Dear colleague,

At fixed temperature and fixed methyl density, the growth speed of diamond from a hydrogen--methane plasma rises with the density of atomic hydrogen and levels off at a plateau. The cause is a competition: an adsorbed methyl group either leaves thermally or is locked into the crystal after a hydrogen atom has stripped it of one of its own hydrogens. The law derived here is
\begin{equation}
v \;\propto\; \frac{[\mathrm{CH_3}]\,[\mathrm{H}]}{[\mathrm{H}]+k_d/k_a}.
\label{eq:claim}
\end{equation}

\paragraph{Premises and conventions.}
Square brackets denote number densities in the gas directly at the surface. A rate coefficient multiplied by a number density is a frequency per site. The temperatures of the surface and of the gas at the surface are constant, and all rate coefficients are taken as constants. The model rests on these premises.
\begin{enumerate}
\item The surface has $N_s$ growth sites per area. Each site is hydrogen-terminated, or a radical site (one unpaired electron), or occupied by an adsorbed methyl group. The fractions are $\theta_H$, $\theta_*$ and $\theta_M$, with $\theta_H+\theta_*+\theta_M=1$.
\item A radical site captures a methyl radical from the gas at frequency $k_c[\mathrm{CH_3}]$.
\item An adsorbed methyl group desorbs at frequency $k_d$ and leaves a radical site behind.
\item A gas-phase hydrogen atom abstracts hydrogen from the adsorbed methyl group at frequency $k_a[\mathrm{H}]$. The remaining CH$_2$ group is incorporated before anything else happens to it.
\item Incorporation adds one carbon atom to the crystal and reproduces a growth site, so $N_s$ stays constant. No other process adds or removes carbon.
\item The sites are numerous and react independently of their neighbours.
\end{enumerate}
For the first part of the derivation, $\theta_*$ is a fixed number. Afterwards I derive the condition under which this holds.

\paragraph{The fate of one methyl group.}
Let $P(t)$ be the probability that a methyl group adsorbed at time zero is still there, unreacted, at time $t$. Two independent loss channels act on it, so their frequencies add:
\begin{equation}
\frac{dP}{dt}=-\left(k_d+k_a[\mathrm{H}]\right)P,\qquad P(0)=1 .
\end{equation}
The solution is $P(t)=e^{-bt}$, with the total loss frequency
\begin{equation}
b=k_d+k_a[\mathrm{H}] .
\label{eq:b}
\end{equation}
The probability of abstraction between $t$ and $t+dt$ is $k_a[\mathrm{H}]\,P(t)\,dt$. Summed over all times, the probability that the group ends in the crystal is
\begin{equation}
S=\int_0^\infty k_a[\mathrm{H}]\,e^{-bt}\,dt
=\frac{k_a[\mathrm{H}]}{k_d+k_a[\mathrm{H}]}
=\frac{[\mathrm{H}]}{[\mathrm{H}]+K},\qquad K=\frac{k_d}{k_a}.
\label{eq:S}
\end{equation}
The last form follows on dividing numerator and denominator by $k_a$. The constant $K$ is a number density: at $[\mathrm{H}]=K$ the two channels are equally fast and half of the captured groups are incorporated.

\paragraph{The balance on the surface.}
Capture fills methyl-occupied sites and the two loss channels empty them:
\begin{equation}
\frac{d\theta_M}{dt}=k_c[\mathrm{CH_3}]\,\theta_*-b\,\theta_M .
\label{eq:balance}
\end{equation}
With $\theta_*$ and the gas densities constant, this linear equation has the solution
\begin{equation}
\theta_M(t)=\bar\theta_M+\left[\theta_M(0)-\bar\theta_M\right]e^{-bt},\qquad
\bar\theta_M=\frac{k_c[\mathrm{CH_3}]\,\theta_*}{k_d+k_a[\mathrm{H}]} .
\label{eq:relax}
\end{equation}
Any initial coverage therefore relaxes to $\bar\theta_M$ with time constant $1/b$. In the steady state the number of carbon atoms incorporated per site and time is
\begin{equation}
\nu=k_a[\mathrm{H}]\,\bar\theta_M
=k_c\,\theta_*\,[\mathrm{CH_3}]\,\frac{[\mathrm{H}]}{[\mathrm{H}]+K}.
\label{eq:nu}
\end{equation}
This equals the capture frequency per site times the probability $S$, as the single-group argument requires.

To turn $\nu$ into a growth speed, let $n_C$ be the number of carbon atoms per volume of crystal. In a time $\Delta t$ the area $A$ receives $N_sA\,\nu\,\Delta t$ atoms, and these fill the volume $A\,v\,\Delta t$ at density $n_C$. Hence
\begin{equation}
v=\frac{N_s}{n_C}\,\nu
=v_\infty\,\frac{[\mathrm{H}]}{[\mathrm{H}]+K},\qquad
v_\infty=\frac{N_s}{n_C}\,k_c\,\theta_*\,[\mathrm{CH_3}] .
\label{eq:v}
\end{equation}
Since $N_s$, $n_C$, $k_c$ and $\theta_*$ are constants, this is the law (\ref{eq:claim}).

\paragraph{What saturation means.}
Hold $[\mathrm{CH_3}]$ fixed and vary $[\mathrm{H}]$. Equation (\ref{eq:v}) has the two limits
\begin{equation}
v\to \frac{v_\infty}{K}\,[\mathrm{H}]\quad([\mathrm{H}]\ll K),\qquad
v\to v_\infty\quad([\mathrm{H}]\gg K).
\end{equation}
In the first limit abstraction is the bottleneck. In the second, nearly every captured methyl group is incorporated, and capture sets the speed. The local exponent of the growth speed follows from $\ln v=\ln v_\infty+\ln[\mathrm{H}]-\ln([\mathrm{H}]+K)$:
\begin{equation}
\left(\frac{\partial\ln v}{\partial\ln[\mathrm{H}]}\right)_{[\mathrm{CH_3}]}
=1-\frac{[\mathrm{H}]}{[\mathrm{H}]+K}
=\frac{K}{[\mathrm{H}]+K}=1-S .
\label{eq:exponent}
\end{equation}
The exponent is thus the fraction of captured methyl groups lost by desorption. For a finite step, doubling the atomic hydrogen multiplies the speed by
\begin{equation}
g=\frac{v(2[\mathrm{H}])}{v([\mathrm{H}])}=\frac{2\left([\mathrm{H}]+K\right)}{2[\mathrm{H}]+K},
\label{eq:double}
\end{equation}
which lies between 1 and 2.

Pressure acts differently, because it changes both densities. Suppose the mole fractions $x_H$ and $x_M$ of atomic hydrogen and methyl at the surface, and the gas temperature $T$ there, stay fixed. The ideal-gas law gives
\begin{equation}
[\mathrm{H}]=\frac{x_H\,p}{k_BT},\qquad [\mathrm{CH_3}]=\frac{x_M\,p}{k_BT}.
\label{eq:gas}
\end{equation}
The methyl factor in (\ref{eq:v}) is proportional to $p$ and contributes 1 to the exponent; the hydrogen factor contributes (\ref{eq:exponent}). Therefore
\begin{equation}
\left(\frac{\partial\ln v}{\partial\ln p}\right)_{x_H,\,x_M,\,T}=1+\frac{K}{[\mathrm{H}]+K}.
\label{eq:pexp}
\end{equation}
Saturation in atomic hydrogen is therefore not saturation in pressure: deep in the plateau the speed still grows in proportion to $p$, through the methyl density.

\paragraph{When the radical coverage is fixed.}
Two further premises close the model. A hydrogen atom abstracts the terminating hydrogen of a site at frequency $k_1[\mathrm{H}]$ and creates a radical site; a hydrogen atom attaches to a radical site at frequency $k_2[\mathrm{H}]$ and terminates it. In addition, incorporation leaves the reproduced site in the radical state: abstraction from the methyl group creates one unpaired electron, and in the assumed insertion step one surface bond opens while one new bond forms, so the unpaired electron remains. The balance of terminated sites is then
\begin{equation}
\frac{d\theta_H}{dt}=-k_1[\mathrm{H}]\,\theta_H+k_2[\mathrm{H}]\,\theta_* ,
\label{eq:term}
\end{equation}
and (\ref{eq:balance}) still holds, now with $\theta_*=1-\theta_H-\theta_M$.

These are two linear equations for $\theta_H$ and $\theta_M$. Their coefficient matrix is
\begin{equation}
J=-\left(\begin{array}{cc}
(k_1+k_2)[\mathrm{H}] & k_2[\mathrm{H}]\\
k_c[\mathrm{CH_3}] & b+k_c[\mathrm{CH_3}]
\end{array}\right).
\end{equation}
Its trace is negative, and its determinant,
\begin{equation}
\det J=[\mathrm{H}]\left\{(k_1+k_2)\,b+k_1k_c[\mathrm{CH_3}]\right\},
\end{equation}
is positive. Both eigenvalues then have negative real parts, so at constant gas densities the surface approaches a single steady state.

In that state (\ref{eq:term}) gives $\theta_H=(k_2/k_1)\,\theta_*$; the hydrogen density has cancelled. Inserting this into the sum of the fractions yields
\begin{equation}
\theta_*=\varphi\,(1-\theta_M),\qquad \varphi=\frac{k_1}{k_1+k_2}.
\label{eq:phi}
\end{equation}
The steady form of (\ref{eq:balance}) becomes $\theta_M=\mu\,(1-\theta_M)$, where
\begin{equation}
\mu=\frac{\varphi\,k_c[\mathrm{CH_3}]}{k_d+k_a[\mathrm{H}]} .
\label{eq:mu}
\end{equation}
Solving for the two fractions gives
\begin{equation}
\theta_M=\frac{\mu}{1+\mu},\qquad \theta_*=\frac{\varphi}{1+\mu}.
\end{equation}
The growth speed is proportional to $k_a[\mathrm{H}]\theta_M$. Compared with the speed $v$ of (\ref{eq:v}) evaluated at $\theta_*=\varphi$, the closed model gives
\begin{equation}
v_{\mathrm{closed}}=\frac{v}{1+\mu}.
\label{eq:closed}
\end{equation}
The fixed-coverage law thus overestimates the closed-model speed by the relative amount $\mu$. Since $k_a[\mathrm{H}]$ is positive, (\ref{eq:mu}) gives a bound that holds along the entire hydrogen curve:
\begin{equation}
\mu<\frac{\varphi\,k_c[\mathrm{CH_3}]}{k_d}.
\label{eq:bound}
\end{equation}
When the right-hand side is small compared with 1, the radical coverage may be set to the constant $\varphi$.

\paragraph{Illustration: high-power microwave growth at 300 mbar.}
Take a surface at 1200 K, with the adjacent gas at the same temperature. The table lists assumed parameters of a model film; the results below belong to this model.
\begin{center}
\begin{tabular}{lll}
Quantity & Assumed value & Unit\\
\hline
$x_H$ & 0.005 & --\\
$x_M$ & 10⁻⁴ & --\\
$k_a$ & 3 × 10⁻¹² & cm$^3$/s\\
$k_d$ & 10⁴ & 1/s\\
$k_c$ & 5 × 10⁻¹² & cm$^3$/s\\
$k_1$ & 3 × 10⁻¹² & cm$^3$/s\\
$k_2$ & 3 × 10⁻¹¹ & cm$^3$/s\\
$N_s$ & 1.5 × 10¹⁵ & 1/cm$^2$\\
$n_C$ & 1.8 × 10²³ & 1/cm$^3$
\end{tabular}
\end{center}

Equation (\ref{eq:gas}) gives $[\mathrm{H}]=$ 9.05 × 10¹⁵ cm$^{-3}$ and $[\mathrm{CH_3}]=$ 1.81 × 10¹⁴ cm$^{-3}$. The half-saturation density is $K=$ 3.33 × 10¹⁵ cm$^{-3}$, which lies below $[\mathrm{H}]$. By (\ref{eq:S}), a captured methyl group is incorporated with probability $S=$ 0.731.

The radical coverage from (\ref{eq:phi}) is $\varphi=$ 0.0909. The bound (\ref{eq:bound}) equals 0.00823, so fixing the coverage changes the speed by less than one per cent at every hydrogen density, with the methyl density held at its present value. Equation (\ref{eq:v}) then yields
$v=$ 5.01 nm/s, or 18.0 $\mu$m per hour. At this speed a drift layer of 20 $\mu$m takes 1.11 hours.

The growth speed $v$ of (\ref{eq:v}) is plotted against the atomic hydrogen density, with $[\mathrm{CH_3}]$ held at 1.81 × 10¹⁴ cm$^{-3}$, the temperature at 1200 K, $\theta_*=\varphi$ and the other parameters as in the table. It reaches half the plateau value $v_\infty=$ 6.86 nm/s at $[\mathrm{H}]=K$. At the present hydrogen density the curve is already bending towards the plateau, but still lies visibly below it.

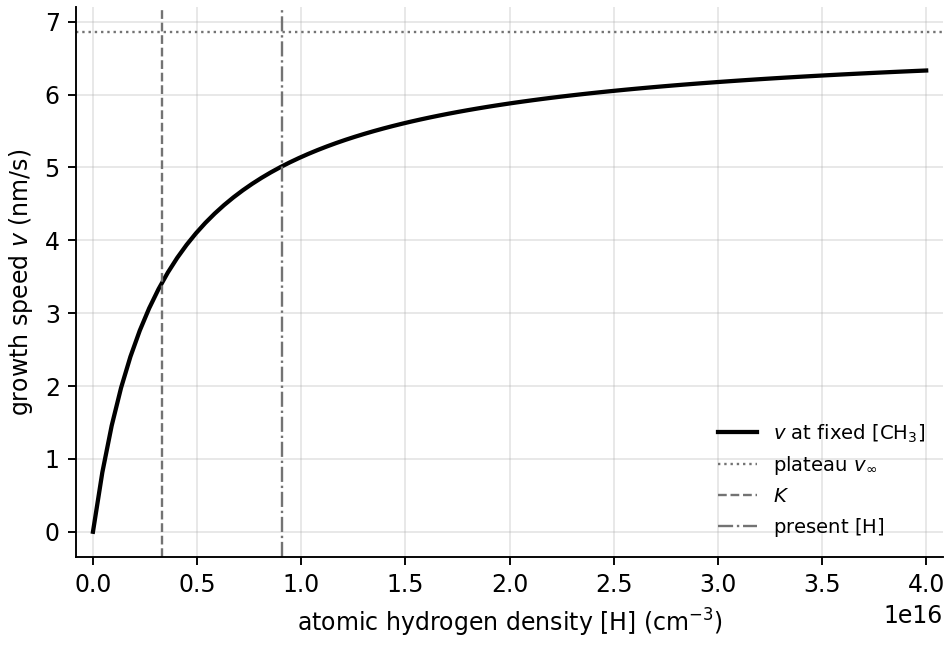

Doubling the atomic hydrogen at unchanged methyl density multiplies the speed by $g=$ 1.16, and the plateau lies at 1.37 times the present speed. The pressure exponent (\ref{eq:pexp}) is 1.27. In this model, a small relative increase of pressure at fixed mole fractions and temperature therefore raises the growth speed more than the same relative increase of atomic hydrogen alone, whose exponent is 0.269.